\section*{Which way does the leakage move? Thermionic-field emission through a uniform-field nitride barrier}

A Pt gate on n-type GaN is held at 500 K under reverse bias, with a field of 2.0 MV/cm in the nitride beneath it. One condition is then changed at a time: the field, the barrier height, the temperature or the tunnelling mass. For each change, does the leakage exponent rise or fall, and by how much?

The contact is treated as a model with an assumed barrier height $\phi_B=1.2$ eV and an assumed electron mass $m=0.2\,m_e$, where $m_e$ is the free-electron mass. Both stay fixed unless the change names them. The numbers below belong to this model.

\subsection*{Premises and signs}

The energy $E$ of motion normal to the interface is measured upward from the metal Fermi level. The elementary charge $q$ and the field magnitude $F$ are positive, and $\phi_B$ is an energy. At depth $x$ in the nitride the barrier is
\begin{equation}
V(x)=\phi_B-qFx .
\end{equation}
The field is uniform along the whole tunnelling path, image-force lowering is left out, tunnelling is elastic, and no current returns from the semiconductor. The transmission depends on $E$ alone and is given its WKB exponential, $e^{-S(E)}$.

\subsection*{Two costs compete}

An electron can climb and then tunnel through a thin part of the barrier, or stay low and tunnel through a thick part. Write $u=\phi_B-E$ for its depth below the barrier top.

\textbf{Pause.} How does the tunnelling cost grow with $u$: as $u^{1/2}$, $u$ or $u^{3/2}$?

The path length is $u/(qF)$, and the decay rate along it scales as $u^{1/2}$. The product gives $u^{3/2}$, and the integral supplies the coefficient:
\begin{equation}
S=\frac{2}{\hbar}\int_0^{u/(qF)}\sqrt{2m(u-qFx)}\,dx
=\frac{4\sqrt{2m}}{3\hbar qF}\,u^{3/2}.
\end{equation}

The other cost is occupation. Let the transverse energy $\varepsilon$ have a constant density of states from zero upward. Summing the Fermi function over it gives the supply of electrons at normal energy $E$:
\begin{equation}
\int_0^\infty\frac{d\varepsilon}{1+e^{(E+\varepsilon)/kT}}
=kT\ln\!\left(1+e^{-E/kT}\right).
\end{equation}
For $E>0$ the logarithm equals $e^{-E/kT}$ times a factor between $\ln 2$ and 1, so its exponent is $-E/kT$. For $E<0$ it equals $|E|/kT+\ln(1+e^{-|E|/kT})$. This grows linearly with depth and adds nothing to the exponent. The total exponent is therefore
\begin{equation}
G(E)=-\frac{\max(E,0)}{kT}-S(E).
\end{equation}
Its maximum, $\Phi$, is the exponent of the reverse current. The text follows the factor $e^{\Phi}$ and leaves the prefactor aside.

\subsection*{The dominant energy}

Above the Fermi level,
\begin{equation}
G=-\frac{\phi_B}{kT}+\frac{u}{kT}-\frac{4\sqrt{2m}}{3\hbar qF}\,u^{3/2}.
\end{equation}
This function is concave in $u$, so a zero of its derivative is its maximum:
\begin{equation}
\frac{1}{kT}=\frac{2\sqrt{2m}}{\hbar qF}\sqrt{u_*}
\quad\Longrightarrow\quad
u_*=\frac{(\hbar qF)^2}{8m(kT)^2}.
\end{equation}
At this point the first equality makes the tunnelling cost $S=2u_*/(3kT)$. One third of the gain $u_*/kT$ remains:
\begin{equation}
\boxed{\;\Phi=-\frac{\phi_B}{kT}+\frac{u_*}{3kT}
=-\frac{\phi_B}{kT}+\frac{(q\hbar F)^2}{24m(kT)^3}\;}
\end{equation}
The derivation requires $0<u_*<\phi_B$: the dominant energy $E_*=\phi_B-u_*$ must lie between the Fermi level and the barrier top.

At the starting point $u_*=1.03$ eV and $E_*=0.174$ eV, so the condition holds. The dominant electrons tunnel 5.13 nm, and $\Phi=-19.9$.

\subsection*{Change 1: a weaker field}

\textbf{Predict.} The field drops to 1.5 MV/cm. Which term of $\Phi$ responds, and in which direction?

\textbf{Reasoning.} A weaker field lengthens the path at every energy below the top. The dominant energy moves up, towards thinner barrier and lower occupation. The leakage must fall. The thermal term $-\phi_B/kT$ does not contain $F$, while the tunnelling gain scales as $F^2$.

\textbf{Calculation.} With $F'$ the new field,
\begin{equation}
\Delta\Phi=\frac{u_*}{3kT}\left[\left(\frac{F'}{F}\right)^2-1\right]=-3.47.
\end{equation}
The exponential factor is multiplied by 0.0310.

\subsection*{Change 2: a higher barrier}

\textbf{Predict.} The field returns to its first value and the barrier rises by $\delta=0.1$ eV. Does the strong field soften the penalty below the purely thermal one?

\textbf{Reasoning.} The depth $u_*$ does not contain $\phi_B$. The dominant energy therefore rises by exactly $\delta$, and the electrons cross a triangle of the same size as before. Their tunnelling cost is unchanged, so the whole penalty is paid in occupation. The field gives no relief.

\textbf{Calculation.}
\begin{equation}
\Delta\Phi=-\frac{\delta}{kT}=-2.32,
\end{equation}
which multiplies the exponential factor by 0.0982.

\subsection*{Change 3: a hotter contact}

\textbf{Predict.} The temperature rises to 550 K. The thermal term becomes less negative, but the tunnelling gain shrinks as $T^{-3}$. Which one wins?

\textbf{Reasoning.} Differentiate the boxed result:
\begin{equation}
\frac{\partial\Phi}{\partial T}=\frac{\phi_B-u_*}{kT^2}=\frac{E_*}{kT^2}.
\end{equation}
The activation energy is the height of the dominant level above the Fermi level, not the barrier height. It is positive throughout the range of validity, so heating raises the leakage. Multiplying the starting slope by the temperature step gives a first estimate of $+0.404$.

The slope itself changes at the rate
\begin{equation}
\frac{\partial^2\Phi}{\partial T^2}=\frac{4u_*-2\phi_B}{kT^3}.
\end{equation}
This is positive while $u_*>\phi_B/2$. Since $u_*$ falls with temperature and is still 0.848 eV at the end of the step, the condition holds throughout. The estimate must be too low.

\textbf{Calculation.} With $T'$ the new temperature,
\begin{equation}
\Delta\Phi=\frac{\phi_B}{kT}\left(1-\frac{T}{T'}\right)
-\frac{u_*}{3kT}\left[1-\left(\frac{T}{T'}\right)^3\right]=+0.558.
\end{equation}
The exponential factor is multiplied by 1.75. The thermal term alone would have given $\Delta\Phi=+2.53$.

\subsection*{Change 4: a heavier electron}

\textbf{Predict.} At the original temperature, the mass is set to an assumed $0.25\,m_e$. Does this act more like a weaker field or like a higher barrier?

\textbf{Reasoning.} In $\Phi$ the mass appears only through $F^2/m$. A heavier electron is thus equivalent to a weaker field: it decays faster in the barrier, and the dominant energy moves up. The leakage falls.

\textbf{Calculation.} With $m'$ the new mass,
\begin{equation}
\Delta\Phi=\frac{u_*}{3kT}\left(\frac{m}{m'}-1\right)=-1.59,
\end{equation}
which multiplies the exponential factor by 0.204.

\subsection*{Change 5: a stronger field}

\textbf{Predict.} The original mass is restored and the field rises to 2.5 MV/cm. Before inserting it into the boxed result, where will the dominant energy lie?

\textbf{Reasoning.} A stronger field pulls $E_*$ down. It reaches the Fermi level when $u_*=\phi_B$, at the field
\begin{equation}
F_c=\frac{kT\sqrt{8m\phi_B}}{\hbar q},
\end{equation}
which is 2.16 MV/cm here. The new field exceeds it. Below the Fermi level the supply no longer grows exponentially, while the tunnelling cost still rises with depth. The maximum of $G$ therefore stays at $E=0$, and
\begin{equation}
\Phi=-S(0)=-\frac{4\sqrt{2m}\,\phi_B^{3/2}}{3\hbar qF}
\qquad (u_*\ge\phi_B).
\end{equation}
The leakage still rises, since this exponent becomes less negative as $F$ grows.

\textbf{Calculation.} The new exponent is $-16.1$, so $\Delta\Phi=+3.85$ and the exponential factor is multiplied by 47.0. The boxed result, used outside its range, would give $\Delta\Phi=+4.47$. It is too large because it places the maximum below the Fermi level and credits those states with an exponentially growing supply.

\subsection*{Change 6: a cooler contact}

\textbf{Predict.} The field returns to 2.0 MV/cm and the temperature drops to 450 K. This is the heating step of Change 3 in reverse. Is the loss as large as that gain?

\textbf{Reasoning.} Cooling lowers $E_*$, and with it the activation energy. Both reach zero at
\begin{equation}
T_c=\frac{\hbar qF}{k\sqrt{8m\phi_B}},
\end{equation}
which is 462 K. Below $T_c$ the exponent is $-S(0)$, which contains no temperature. The exponent falls until $T_c$ is reached and then stops, so the loss should be smaller than the gain on heating.

\textbf{Calculation.} The change is $\Delta\Phi=-S(0)-\Phi=-0.166$, with $S(0)$ taken at the original field and $\Phi$ at the starting point. The exponential factor is multiplied by 0.847.

How does the leakage exponent change as the contact passes through $T_c$? The plot shows the maximum of $G$ and the boxed result against temperature, with the field held at 2.0 MV/cm, the barrier at 1.2 eV and the mass at $0.2\,m_e$. The two coincide above $T_c$ and rise ever more steeply with heating; below it the true maximum stays flat, while the boxed result, used outside its range, wrongly climbs again on cooling.

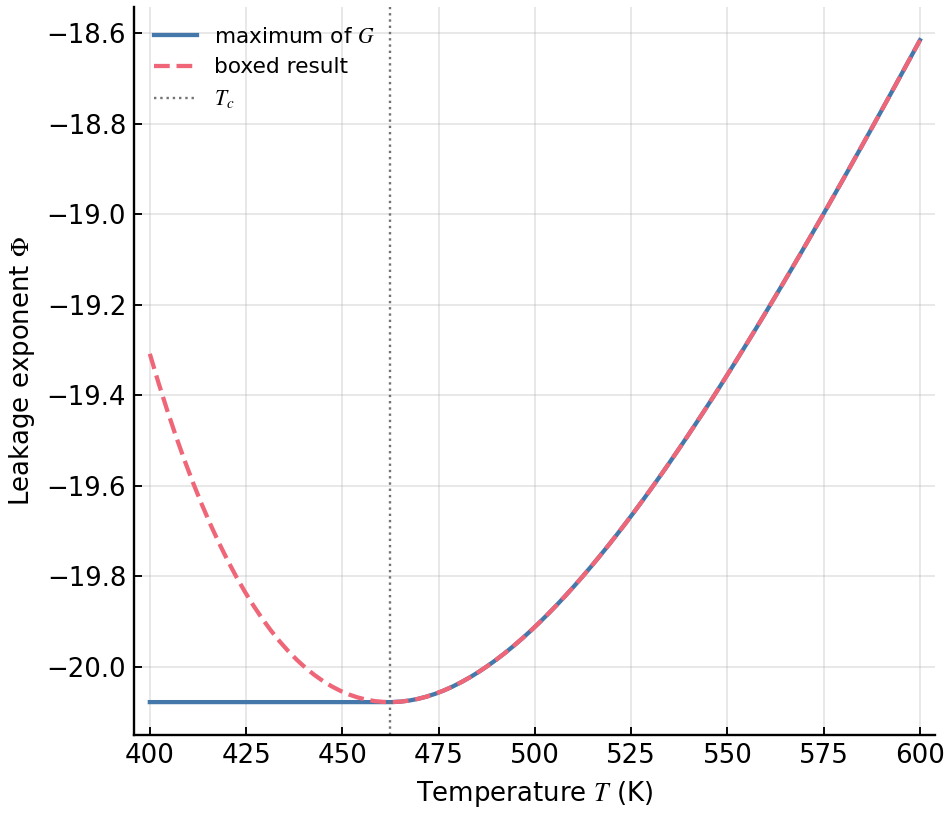

\subsection*{Check your predictions}

Each row changes one condition from the starting point. The last column is the ratio of the new exponential factor to the starting one.

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & Dominant energy (eV) & $\Phi$ & Ratio \\
\hline
Starting point & 0.174 & $-19.9$ & 1 \\
Weaker field & 0.623 & $-23.4$ & 0.0310 \\
Higher barrier & 0.274 & $-22.2$ & 0.0982 \\
Hotter contact & 0.352 & $-19.4$ & 1.75 \\
Heavier electron & 0.379 & $-21.5$ & 0.204 \\
Stronger field & 0 & $-16.1$ & 47.0 \\
Cooler contact & 0 & $-20.1$ & 0.847 \\
\hline
\end{tabular}
\end{center}